\section*{Thermal states as Fock vacua: the Araki--Woods and Araki--Wyss representations}

The thermal state of free bosons or fermions can be written as the vacuum of a Fock space with twice as many modes. On this page we construct that vacuum, show that the resulting representation of the creation and annihilation operators is reducible, and prove that the overlap of the vacua for two temperatures decays exponentially with the volume. We then evaluate the decay rate for a model of the conduction electrons in copper.

\subsection*{1. Premises and conventions}

\textbf{(P1) Free particles.} A mode $k$, whose label includes the spin, has energy $\varepsilon_k$. Boson operators $a_k$ and fermion operators $c_k$ obey
\begin{equation}\label{eq:ccr}
[a_k,a_l^\dagger]=\delta_{kl},\quad [a_k,a_l]=0,\qquad
\{c_k,c_l^\dagger\}=\delta_{kl},\quad \{c_k,c_l\}=0 .
\end{equation}
With $N_k=a_k^\dagger a_k$ or $c_k^\dagger c_k$, the Hamiltonian is $H=\sum_k\varepsilon_kN_k$ and the particle number is $N=\sum_kN_k$.

\textbf{(P2) Grand canonical equilibrium.} At a temperature $0<T<\infty$ and chemical potential $\mu$ the state is
\begin{equation}\label{eq:rho}
\rho=\frac{e^{-\beta(H-\mu N)}}{Z},\qquad \beta=\frac{1}{k_BT},\qquad x_k\equiv\beta(\varepsilon_k-\mu),
\end{equation}
where $Z$ makes $\mathrm{Tr}\,\rho=1$. For bosons $\mu$ lies below every $\varepsilon_k$, so that $x_k>0$.

\textbf{(P3) Modes and volume.} We begin with finitely many modes. Where the volume enters, the modes are plane waves in a periodic cube of volume $V=L^3$, with $\varepsilon=\hbar^2\mathbf{k}^2/2M$ for particles of mass $M$ and $g_s$ spin states. The limit $V\to\infty$ is taken at fixed $T$ and $\mu$, with $\mu<0$ for bosons.

A \emph{representation} is a set of operators on a Hilbert space that obey \eqref{eq:ccr}. It is \emph{reducible} if these operators and their adjoints leave invariant a closed subspace other than zero and the whole space. Boson operators are unbounded, so for them invariance refers to the unitary Weyl operators $e^{i(A+A^\dagger)}$, with $A$ a linear combination of annihilation operators.

\subsection*{2. The state to be reproduced}

Let $\nu=(m_k)$ list the occupation numbers, with $m_k=0,1,2,\dots$ for bosons and $m_k=0,1$ for fermions. The exponent in \eqref{eq:rho} is $-\sum_kx_kN_k$. Hence $\rho$ is diagonal in the basis $|\nu\rangle$, with eigenvalues
\begin{equation}\label{eq:P}
P(\nu)=\prod_k\frac{e^{-m_kx_k}}{z(x_k)},\qquad
z(x)=\sum_me^{-mx}=
\begin{cases}(1-e^{-x})^{-1}&\text{bosons},\\ 1+e^{-x}&\text{fermions}.\end{cases}
\end{equation}
The mean occupation of a mode is $-\mathrm{d}\ln z/\mathrm{d}x$, which gives for bosons and fermions respectively
\begin{equation}\label{eq:occ}
n_k=\frac{1}{e^{x_k}-1},\qquad f_k=\frac{1}{e^{x_k}+1}.
\end{equation}
By (P2), $n_k>0$, $0<f_k<1$, and every $P(\nu)$ is positive. The state is therefore mixed, and no single vector of the original Fock space reproduces all its expectation values. We look for such a vector in a larger space.

\subsection*{3. Bosons}

Take one mode and drop its label. Add a second boson mode $\tilde a$ that commutes with $a$ and $a^\dagger$. The doubled space has the basis $|m,l\rangle$, where $m$ counts the physical quanta and $l$ the added ones. For a real $\theta\ge0$, to be fixed below, define
\begin{equation}\label{eq:bdef}
b=\cosh\theta\,a-\sinh\theta\,\tilde a^\dagger,\qquad
b'=\cosh\theta\,\tilde a-\sinh\theta\,a^\dagger .
\end{equation}
Their commutators are
\begin{equation}
\begin{aligned}
{}[b,b^\dagger]&=[b',b'^\dagger]=\cosh^2\theta-\sinh^2\theta=1,\\
[b,b']&=-\cosh\theta\sinh\theta\,\bigl([a,a^\dagger]+[\tilde a^\dagger,\tilde a]\bigr)=0 .
\end{aligned}
\end{equation}
Also $[b,b'^\dagger]=0$, because both operators are combinations of the commuting pair $a$, $\tilde a^\dagger$. Thus $b$ and $b'$ are two independent boson modes. Inverting \eqref{eq:bdef} gives
\begin{equation}\label{eq:binv}
a=\cosh\theta\,b+\sinh\theta\,b'^\dagger,\qquad
\tilde a=\cosh\theta\,b'+\sinh\theta\,b^\dagger .
\end{equation}

To find their vacuum, write $|\Omega\rangle=\sum_{m,l}C_{ml}|m,l\rangle$. The coefficient of $|m,l\rangle$ in $b|\Omega\rangle=0$ and in $b'|\Omega\rangle=0$ yields
\begin{equation}
\begin{aligned}
\cosh\theta\,\sqrt{m+1}\,C_{m+1,l}&=\sinh\theta\,\sqrt{l}\,C_{m,l-1},\\
\cosh\theta\,\sqrt{l+1}\,C_{m,l+1}&=\sinh\theta\,\sqrt{m}\,C_{m-1,l}.
\end{aligned}
\end{equation}
The first relation at $l=0$ gives $C_{m+1,0}=0$, and the second at $m=0$ gives $C_{0,l+1}=0$. Each relation steps along a line of constant $m-l$, so all coefficients with $m\ne l$ vanish. On the diagonal the relations reduce to $C_{m+1,m+1}=\tanh\theta\,C_{mm}$. Since $\sum_m\tanh^{2m}\theta=\cosh^2\theta$, the normalised solution is
\begin{equation}\label{eq:bvac}
|\Omega\rangle=\frac{1}{\cosh\theta}\sum_{m=0}^\infty\tanh^m\theta\;|m,m\rangle ,
\end{equation}
and it is unique up to a phase.

The Weyl operators of $b,b'$ are Weyl operators of $a,\tilde a$, so they are strongly continuous. For finitely many modes the Stone--von Neumann theorem then makes the space a direct sum of Fock spaces of $b,b'$, one for each independent vacuum. We found a single vacuum, so the doubled space is the Fock space built on $|\Omega\rangle$.

An operator $A$ of the physical mode leaves the second label unchanged. The cross terms in its expectation value therefore vanish:
\begin{equation}
\langle\Omega|A|\Omega\rangle=(1-\tanh^2\theta)\sum_m\tanh^{2m}\theta\;\langle m|A|m\rangle .
\end{equation}
These weights equal those of \eqref{eq:P} when we choose
\begin{equation}\label{eq:btheta}
\tanh\theta=e^{-x/2},\qquad\text{so that}\qquad
\sinh^2\theta=\frac{e^{-x}}{1-e^{-x}}=n,\quad\cosh^2\theta=1+n .
\end{equation}
For quanta with $\varepsilon=\hbar\omega$ and $\mu=0$ the condition reads $\tanh\theta=e^{-\beta\hbar\omega/2}$. For several modes we take the tensor product of the vectors \eqref{eq:bvac}. Equation \eqref{eq:binv} becomes the \emph{Araki--Woods representation}
\begin{equation}\label{eq:woods}
a_k=\sqrt{1+n_k}\;b_k+\sqrt{n_k}\;b_k'^\dagger,\qquad
b_k|\Omega\rangle=b_k'|\Omega\rangle=0 .
\end{equation}

\subsection*{4. Fermions}

Again take one mode. Add a fermion mode $\tilde c$ that anticommutes with $c$ and $c^\dagger$, and let $|0\rangle$ be the state annihilated by $c$ and $\tilde c$. With $u=\cos\theta$, $v=\sin\theta$ and $0<\theta<\pi/2$, define
\begin{equation}\label{eq:ddef}
d=u\,c-v\,\tilde c^\dagger,\qquad d'=u\,\tilde c+v\,c^\dagger .
\end{equation}
The opposite signs in the two definitions make the mixed anticommutator cancel:
\begin{equation}
\{d,d^\dagger\}=\{d',d'^\dagger\}=u^2+v^2=1,\qquad
\{d,d'\}=uv\{c,c^\dagger\}-uv\{\tilde c^\dagger,\tilde c\}=0 .
\end{equation}
The anticommutators $\{d,d\}$, $\{d',d'\}$ and $\{d,d'^\dagger\}$ vanish because none of them pairs an operator with its adjoint. The inverse of \eqref{eq:ddef} is
\begin{equation}\label{eq:dinv}
c=u\,d+v\,d'^\dagger,\qquad \tilde c=u\,d'-v\,d^\dagger .
\end{equation}

The normalised vector $|\Omega\rangle=(u+v\,c^\dagger\tilde c^\dagger)|0\rangle$ is the vacuum of the new modes. Indeed, using $\tilde c\,c^\dagger\tilde c^\dagger|0\rangle=-c^\dagger|0\rangle$ in the second equation,
\begin{equation}
d|\Omega\rangle=(uv-vu)\,\tilde c^\dagger|0\rangle=0,\qquad
d'|\Omega\rangle=(-uv+vu)\,c^\dagger|0\rangle=0 .
\end{equation}
The four vectors $|\Omega\rangle$, $d^\dagger|\Omega\rangle$, $d'^\dagger|\Omega\rangle$ and $d^\dagger d'^\dagger|\Omega\rangle$ are orthonormal, so they span the four-dimensional doubled space. In $|\Omega\rangle$ the physical mode is empty with probability $u^2$ and filled with probability $v^2$. Agreement with \eqref{eq:P} requires
\begin{equation}\label{eq:ftheta}
\tan\theta=e^{-x/2},\qquad v^2=f,\quad u^2=1-f .
\end{equation}

For several modes, operators with different labels anticommute, and we set $|\Omega\rangle=\prod_k(u_k+v_kc_k^\dagger\tilde c_k^\dagger)|0\rangle$. Each factor is even in the fermion operators. The factors therefore commute with one another, and $d_k$ and $d_k'$ commute with the factors of the other modes. This gives the \emph{Araki--Wyss representation}
\begin{equation}\label{eq:wyss}
c_k=\sqrt{1-f_k}\;d_k+\sqrt{f_k}\;d_k'^\dagger,\qquad
d_k|\Omega\rangle=d_k'|\Omega\rangle=0 .
\end{equation}

\subsection*{5. All expectation values agree}

Let $|\nu,\nu'\rangle$ be the occupation basis of the doubled space, with the physical creation operators written to the left of the added ones. A physical operator then acts on the first label just as it does in the original Fock space. Expanding the product over modes gives, for both statistics,
\begin{equation}\label{eq:pur}
|\Omega\rangle=\sum_\nu\sigma_\nu\sqrt{P(\nu)}\;|\nu,\nu\rangle .
\end{equation}
For bosons $\sigma_\nu=1$. For fermions $\sigma_\nu=\pm1$ is the sign from reordering the creation operators, and it is independent of $T$ and $\mu$. Orthogonality in the second label and $\sigma_\nu^2=1$ give
\begin{equation}\label{eq:expect}
\langle\Omega|A|\Omega\rangle=\sum_\nu P(\nu)\,\langle\nu|A|\nu\rangle=\mathrm{Tr}(\rho A)
\end{equation}
for every bounded physical operator $A$ and every polynomial in the physical creation and annihilation operators. For example, \eqref{eq:wyss} gives $\langle\Omega|c_k^\dagger c_l|\Omega\rangle=\sqrt{f_kf_l}\,\langle\Omega|d_k'd_l'^\dagger|\Omega\rangle=f_k\delta_{kl}$.

The whole doubled space is generated from $|\Omega\rangle$ by physical operators. The operator $|\nu'\rangle\langle\nu|$ maps $|\Omega\rangle$ to $\sigma_\nu\sqrt{P(\nu)}\,|\nu',\nu\rangle$, and $P(\nu)>0$, so every basis vector is reached.

The cube of (P3) has infinitely many modes, but $\sum_ke^{-x_k}$ converges, and with it $Z=\prod_kz(x_k)$. Equations \eqref{eq:pur} and \eqref{eq:expect} therefore hold in the cube, with $\nu$ running over the lists that contain finitely many particles.

\subsection*{6. Infinite volume}

Equations \eqref{eq:woods} and \eqref{eq:wyss} make no reference to the empty state, and we use them as definitions in infinite volume. Let $g$ and $h$ be square-integrable functions of wave vector and spin, with $(g,h)=\sum_{\rm spin}\int\mathrm{d}^3k\;g^*h$. Take a Fock space with vacuum $|\Omega\rangle$ and two independent sets of modes, $b,b'$ or $d,d'$. Annihilation operators are antilinear in their argument, so that $[b(g),b^\dagger(h)]=(g,h)$, and likewise for the others. By (P3), $n$ and $f$ are bounded functions of $\mathbf{k}$, and we may define
\begin{equation}\label{eq:cont}
\begin{aligned}
a(g)&=b(\sqrt{1+n}\,g)+b'^\dagger(\sqrt n\,g^*),&
\tilde a(g)&=b'(\sqrt{1+n}\,g)+b^\dagger(\sqrt n\,g^*),\\
c(g)&=d(\sqrt{1-f}\,g)+d'^\dagger(\sqrt f\,g^*),&
\tilde c(g)&=d'(\sqrt{1-f}\,g)-d^\dagger(\sqrt f\,g^*).
\end{aligned}
\end{equation}
These operators obey the canonical relations, since
\begin{equation}
\begin{aligned}
{}[a(g),a^\dagger(h)]&=(g,(1+n)h)-(g,nh)=(g,h),\\
\{c(g),c^\dagger(h)\}&=(g,(1-f)h)+(g,fh)=(g,h),
\end{aligned}
\end{equation}
and the same holds for the tilde operators. In $[a(g),\tilde a(h)]$ the two contributions are integrals of $\sqrt{n(1+n)}\,g^*h^*$ with opposite signs, and they cancel. In $\{c(g),\tilde c(h)\}$ the same happens with $\sqrt{f(1-f)}\,g^*h^*$. The brackets $[a(g),\tilde a^\dagger(h)]$ and $\{c(g),\tilde c^\dagger(h)\}$ vanish term by term.

The two-point functions are
\begin{equation}\label{eq:two}
\langle\Omega|a^\dagger(h)a(g)|\Omega\rangle=(g,nh),\qquad
\langle\Omega|c^\dagger(h)c(g)|\Omega\rangle=(g,fh),
\end{equation}
while those of two physical annihilation operators vanish. In the cube, the operator corresponding to $a(g)$ is $(2\pi/L)^{3/2}\sum_kg_k^*a_k$, and similarly for fermions. For continuous $g,h$ of compact support its two-point functions are Riemann sums that converge to \eqref{eq:two}. In both cases the operators are linear in the modes of a Fock vacuum, so Wick's theorem expresses all higher moments through two-point functions. Hence $|\Omega\rangle$ represents the infinite-volume limit of the thermal state.

\subsection*{7. The representations are reducible}

Suppose that a self-adjoint or unitary operator commutes with the representation and is not a multiple of the identity. Its spectral projections then commute with the representation too, and one of them projects onto a proper, nonzero invariant subspace. We exhibit such an operator for each statistics. Take $(g,g)=1$ and put $n_g=(g,ng)$ and $f_g=(g,fg)$. For finitely many modes, or in the cube, replace $g$ by a single mode $k$.

For fermions let $Q=\tilde c^\dagger(g)\,\tilde c(g)$. The anticommutation relations give $Q^2=Q=Q^\dagger$. Each physical operator $c(h)$ or $c^\dagger(h)$ anticommutes with both factors of $Q$ and so commutes with $Q$. From \eqref{eq:cont},
\begin{equation}
\langle\Omega|Q|\Omega\rangle=f_g,\qquad 0<f_g<1 .
\end{equation}
Thus $Q$ is a projector different from zero and from the identity, and its range is a proper invariant subspace.

For bosons let $W=\exp\{i[\tilde a(g)+\tilde a^\dagger(g)]\}$. It commutes with all physical Weyl operators, because the commutator of the exponents vanishes. By \eqref{eq:cont} its exponent is $i(B+B^\dagger)$, where $B=b'(\sqrt{1+n}\,g)+b(\sqrt n\,g^*)$ annihilates $|\Omega\rangle$ and $[B,B^\dagger]=1+2n_g$. Since this commutator is a number, the Baker--Campbell--Hausdorff formula gives
\begin{equation}
W=e^{-(1+2n_g)/2}\,e^{iB^\dagger}e^{iB},\qquad
\langle\Omega|W|\Omega\rangle=e^{-(1+2n_g)/2}<1 .
\end{equation}
A unitary multiple of the identity would have an expectation value of modulus one, so $W$ is not such a multiple. Both representations are therefore reducible, in finite and in infinite volume.

\subsection*{8. Overlap of the vacua for two temperatures}

In the cube, the vacua $|\Omega_1\rangle$ and $|\Omega_2\rangle$ for $(T_1,\mu_1)$ and $(T_2,\mu_2)$ lie in the same doubled space. The signs in \eqref{eq:pur} are common to both, and \eqref{eq:P} factorises over the modes. Their overlap is therefore
\begin{equation}\label{eq:S}
S=\langle\Omega_1|\Omega_2\rangle=\sum_\nu\sqrt{P_1(\nu)P_2(\nu)}=\prod_ks(\varepsilon_k),\qquad
s=\frac{z\bigl(\tfrac12(x_1+x_2)\bigr)}{\sqrt{z(x_1)\,z(x_2)}},
\end{equation}
where $x_i=\beta_i(\varepsilon-\mu_i)$. In terms of the angles \eqref{eq:btheta} and \eqref{eq:ftheta}, the factor of one mode is
\begin{equation}\label{eq:s}
\begin{aligned}
s&=\frac{\sum_m(\tanh\theta_1\tanh\theta_2)^m}{\cosh\theta_1\cosh\theta_2}=\frac{1}{\cosh(\theta_1-\theta_2)}&&\text{(bosons)},\\
s&=u_1u_2+v_1v_2=\cos(\theta_1-\theta_2)&&\text{(fermions)}.
\end{aligned}
\end{equation}
Each angle is a strictly monotonic function of $x$. Hence $s=1$ when $x_1=x_2$, and $0<s<1$ otherwise.

Put $w=-\ln s\ge0$, so that $-\ln S=\sum_kw(\varepsilon_k)$. The function $w$ is continuous. Because $z\ge1$, it is bounded by $\tfrac12\ln z(x_1)+\tfrac12\ln z(x_2)$, which falls exponentially at large $\varepsilon$. Each wave vector occupies a cell $(2\pi)^3/V$, so the sum divided by $V$ is a convergent Riemann sum:
\begin{equation}\label{eq:gamma}
\gamma\equiv-\lim_{V\to\infty}\frac{\ln S}{V}
=g_s\int\frac{\mathrm{d}^3k}{(2\pi)^3}\,w
=\int_0^\infty D(\varepsilon)\,w(\varepsilon)\,\mathrm{d}\varepsilon .
\end{equation}
The last step uses $\mathrm{d}^3k=4\pi|\mathbf{k}|^2\,\mathrm{d}|\mathbf{k}|$ and the dispersion of (P3), which give the density of states per volume
\begin{equation}\label{eq:dos}
D(\varepsilon)=\frac{g_s}{4\pi^2}\left(\frac{2M}{\hbar^2}\right)^{3/2}\sqrt\varepsilon .
\end{equation}
If $T_1\ne T_2$, the difference $x_1-x_2$ is linear in $\varepsilon$ with nonzero slope $\beta_1-\beta_2$. It vanishes at no more than one energy, and $w>0$ at all others. Under (P1)--(P3) we have thus proved
\begin{equation}\label{eq:decay}
\langle\Omega_1|\Omega_2\rangle=e^{-\gamma V+o(V)},\qquad 0<\gamma<\infty ,
\end{equation}
where $o(V)/V\to0$ as $V\to\infty$.

No other choice of vectors gives a larger overlap. Let $\Psi_1$ and $\Psi_2$ be unit vectors that reproduce $\rho_1$ and $\rho_2$ in the tensor product of the physical Fock space with any auxiliary space. Let $\Pi_\nu$ project on the physical occupation list $\nu$, so that $\|\Pi_\nu\Psi_i\|^2=P_i(\nu)$. Inserting $\sum_\nu\Pi_\nu=1$ and applying the Cauchy--Schwarz inequality to each term gives
\begin{equation}
|\langle\Psi_1|\Psi_2\rangle|\le\sum_\nu\|\Pi_\nu\Psi_1\|\,\|\Pi_\nu\Psi_2\|=S .
\end{equation}

\subsection*{9. The rate for degenerate fermions}

Let the two fermion states share one chemical potential $\mu>0$. With $\xi=\varepsilon-\mu$ and $\bar\beta=(\beta_1+\beta_2)/2$, equation \eqref{eq:S} gives
\begin{equation}\label{eq:w}
w=\tfrac12\ln(1+e^{-\beta_1\xi})+\tfrac12\ln(1+e^{-\beta_2\xi})-\ln(1+e^{-\bar\beta\xi}).
\end{equation}
Under $\xi\to-\xi$ each logarithm changes by its own $\beta\xi$, because $\ln(1+e^{y})=y+\ln(1+e^{-y})$. These changes cancel, so $w$ is even in $\xi$ and falls exponentially on both sides of $\mu$. In the variable $y=\beta_1\xi$, equation \eqref{eq:gamma} reads
\begin{equation}\label{eq:scaled}
\gamma=D(\mu)\,k_BT_1\int_{-\beta_1\mu}^{\infty}\sqrt{1+\frac{y}{\beta_1\mu}}\;w\,\mathrm{d}y ,
\end{equation}
where $w$ is a function of $y$ and $T_1/T_2$.

Now let $\beta_1\mu\to\infty$ at fixed $T_1/T_2$. For $\beta_1\mu\ge1$ the integrand is bounded by the integrable function $\sqrt{1+|y|}\,w$. By dominated convergence the ratio $\gamma/\gamma_0$ tends to one, where $\gamma_0=2D(\mu)\int_0^\infty w\,\mathrm{d}\xi$. Expanding the logarithm and integrating term by term gives
\begin{equation}
\int_0^\infty\ln(1+e^{-\beta\xi})\,\mathrm{d}\xi=\frac1\beta\sum_{j=1}^\infty\frac{(-1)^{j+1}}{j^2}=\frac{\pi^2}{12\beta}.
\end{equation}
Applying this to the three terms of \eqref{eq:w}, we obtain
\begin{equation}\label{eq:gamma0}
\gamma_0=\frac{\pi^2}{6}D(\mu)\left[\frac{1}{2\beta_1}+\frac{1}{2\beta_2}-\frac{2}{\beta_1+\beta_2}\right]
=\frac{\pi^2}{12}\,D(\mu)\,k_B\,\frac{(T_1-T_2)^2}{T_1+T_2}.
\end{equation}

\subsection*{10. Illustration: conduction electrons in a copper line}

We model the conduction electrons of a copper interconnect as free fermions with $g_s=2$. The mass is assumed to be $M$ = 1 $m_e$, with $m_e$ the free-electron mass, and a reservoir holds the chemical potential at an assumed 7 eV above the band bottom. The numbers below belong to this model. Equation \eqref{eq:dos} gives $D(\mu)$ = 18.0 eV$^{-1}$\,nm$^{-3}$. Its integral up to $\mu$ is the zero-temperature electron density, $n_e=\tfrac23\mu D(\mu)$ = 84.1 nm$^{-3}$.

Compare $T_1$ = 300 K with $T_2$ = 350 K, for which $\beta_1\mu$ = 271. A mode lying 50 meV above $\mu$ has the occupations $f$ = 0.126 at $T_1$ and $f$ = 0.160 at $T_2$. At $T_1$ its Araki--Wyss coefficients in \eqref{eq:wyss} are $\sqrt{1-f}$ = 0.935 and $\sqrt f$ = 0.355. By \eqref{eq:s}, this mode contributes a factor $s$ = 0.99884 to the overlap.

For all modes together, the closed form \eqref{eq:gamma0} gives $\gamma_0$ = 0.00491 nm$^{-3}$. Numerical integration of \eqref{eq:scaled} gives a value of $\gamma$ that is smaller by the fraction 2.8 × 10⁻⁵. The factor $e^{-\gamma V}$ in \eqref{eq:decay} thus falls by a factor $e$ for each added volume $1/\gamma$ = 204 nm$^3$, a volume that holds $n_e/\gamma$ = 1.7 × 10⁴ electrons. For a cube of side $L$ = 50 nm, the term of $-\ln S$ proportional to the volume is $\gamma V$ = 614, which suppresses the overlap of the two thermal vacua by 267 powers of ten.

How does the decay rate grow as the two temperatures move apart? The plot shows $\gamma$ from numerical integration of \eqref{eq:scaled} and the closed form $\gamma_0$ of \eqref{eq:gamma0}, which coincide on this scale, as functions of $T_2$ at fixed $T_1$ = 300 K and $\mu$ = 7 eV. The rate vanishes only at $T_2=T_1$, grows quadratically near that point, and for the same temperature difference is larger on the cold side than on the hot side.

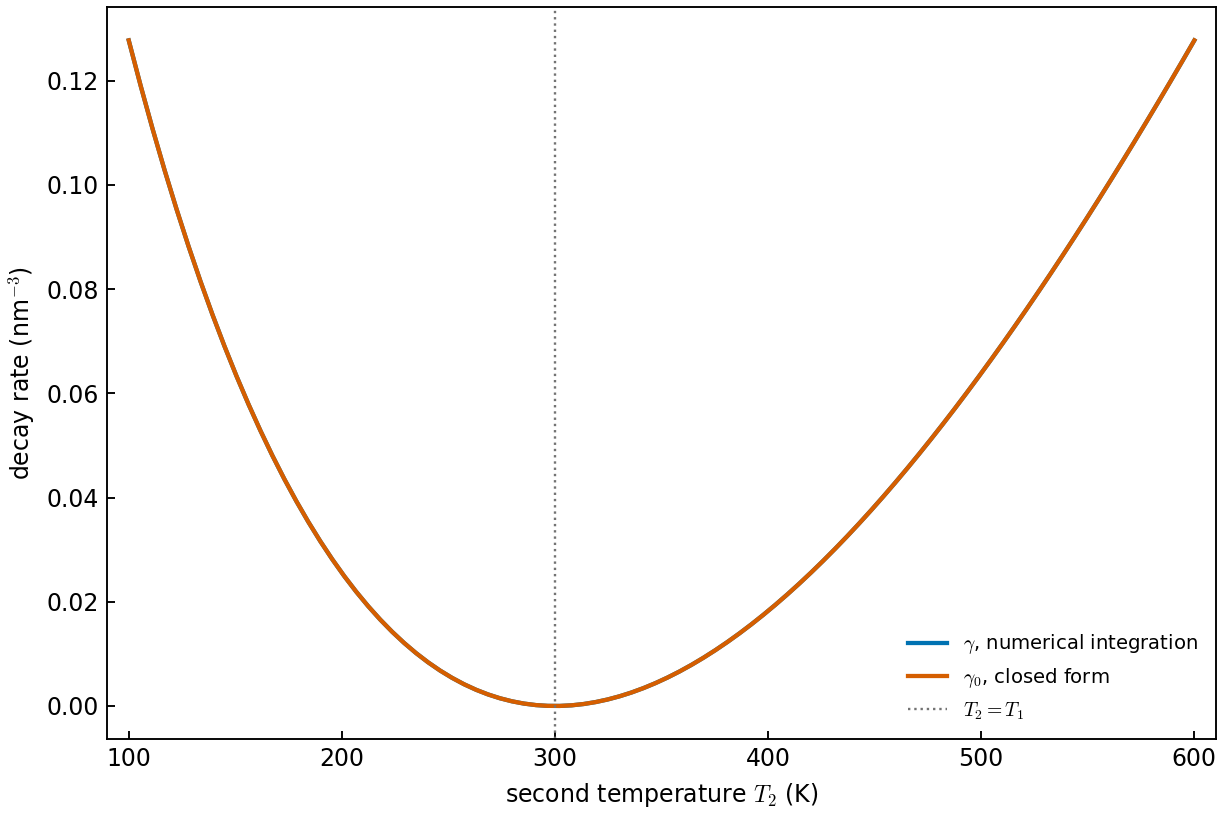

